# Two slabs, one crystal?

**Mira:** Panel (d) shows two different materials. Stretch one and its average electron energy falls; stretch the other and it rises.

**Jonas:** I think it's one material, cut in two ways.

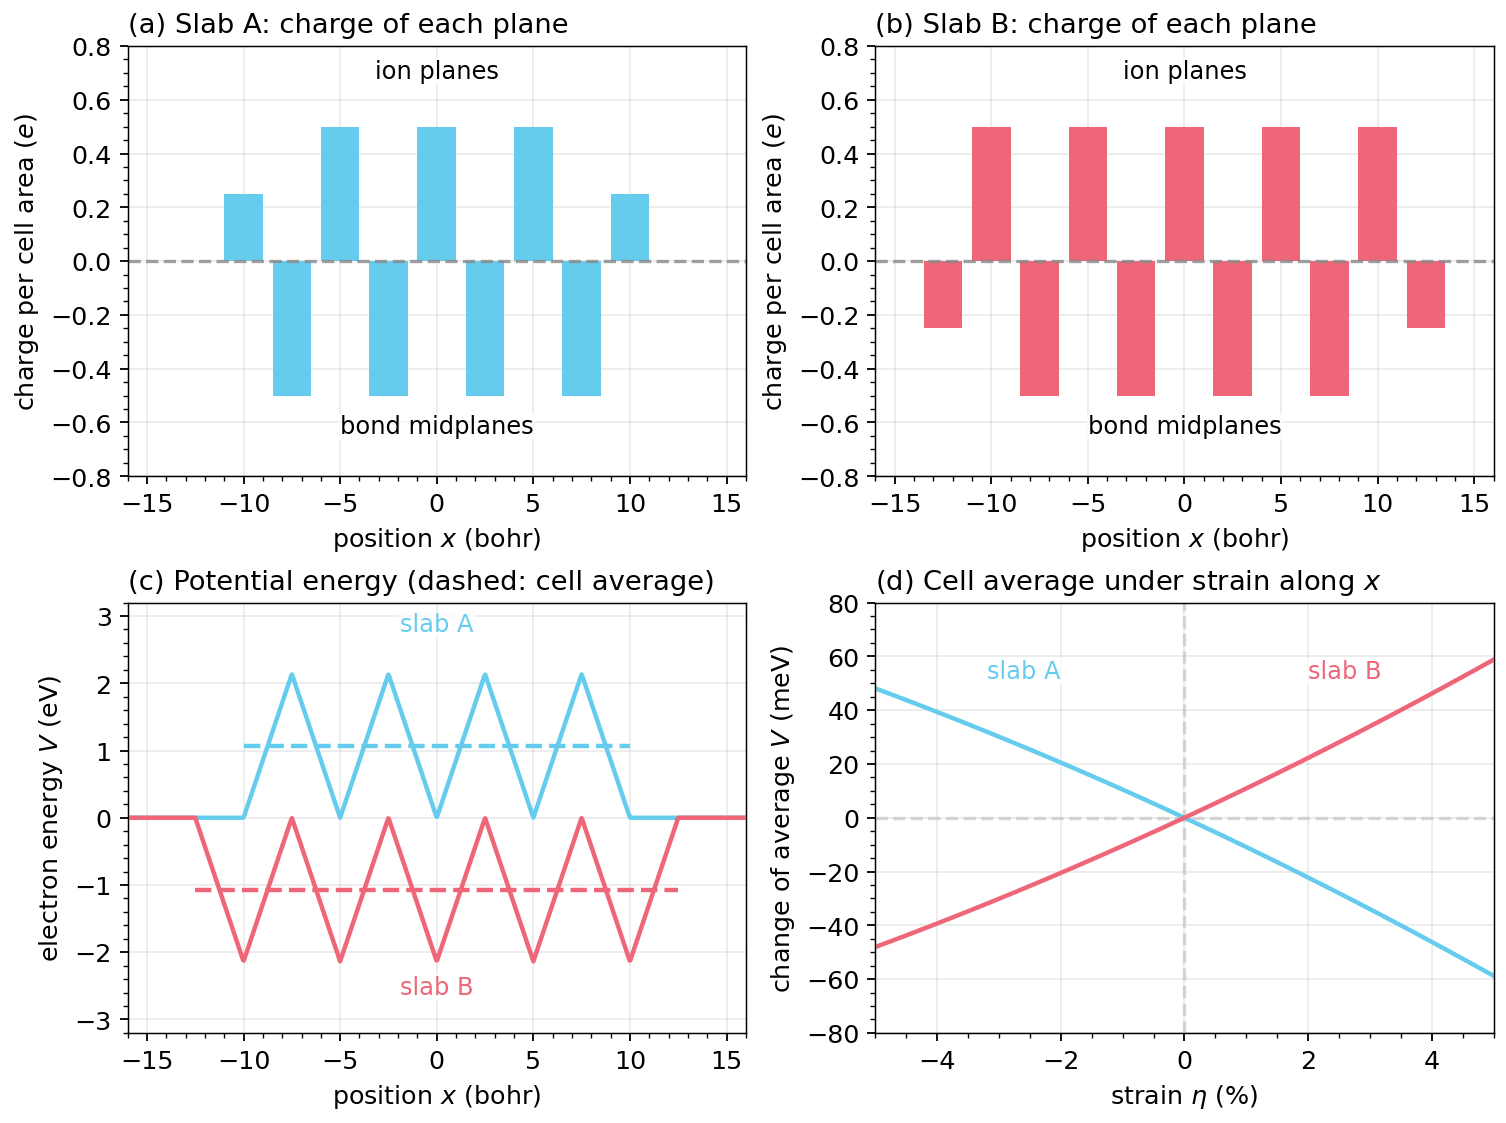

**Mira:** With opposite responses to the same strain?

**Jonas:** Cover the bars beyond $x=\pm9$ bohr in (a) and (b). What's left is identical. In (c), the zigzags between $-10$ and $10$ bohr have the same shape too; slab B's just sits about 2.1 eV lower.

**Mira:** So what lowers it?

**Jonas:** The ends. To turn A into B, add $+0.25\,e$ at $\pm10$ bohr and $-0.25\,e$ at $\pm12.5$. Each face gains a dipole layer, positive side inward, which lowers an electron's energy throughout the interior.

**Mira:** Fine, the same interior. But then the offset is a constant, and (d) plots *changes*. A constant would cancel.

**Jonas:** It would, if it stayed constant. But the dipole layer is strained as well. This is a point-charge model, not a real material, and its rule is that a bond 1% longer carries 2% less charge. Try 4% strain.

**Mira:** The charge drops to 0.92 of its value and the spacing grows to 1.04. The product is $0.92\times1.04\approx0.957$, so the offset shrinks by 4.3%. Of 2.1 eV, that's about 90 meV.

**Jonas:** Now read the gap between the curves in (d) at $+4\%$.

**Mira:** From about $-46$ to $+46$: 92 meV. So the whole disagreement between the slabs comes from their surfaces! Then which slope belongs to the crystal itself?

**Jonas:** Neither. Both are measured from the vacuum outside, so both include a surface. And a calculation on an endlessly repeated cell has no outside, so it can't choose between them.

**Mira:** Then can it say anything about energies under strain?

**Jonas:** Yes, how the gap between two levels changes. Moving the whole zigzag up or down shifts both levels equally, so the surface drops out.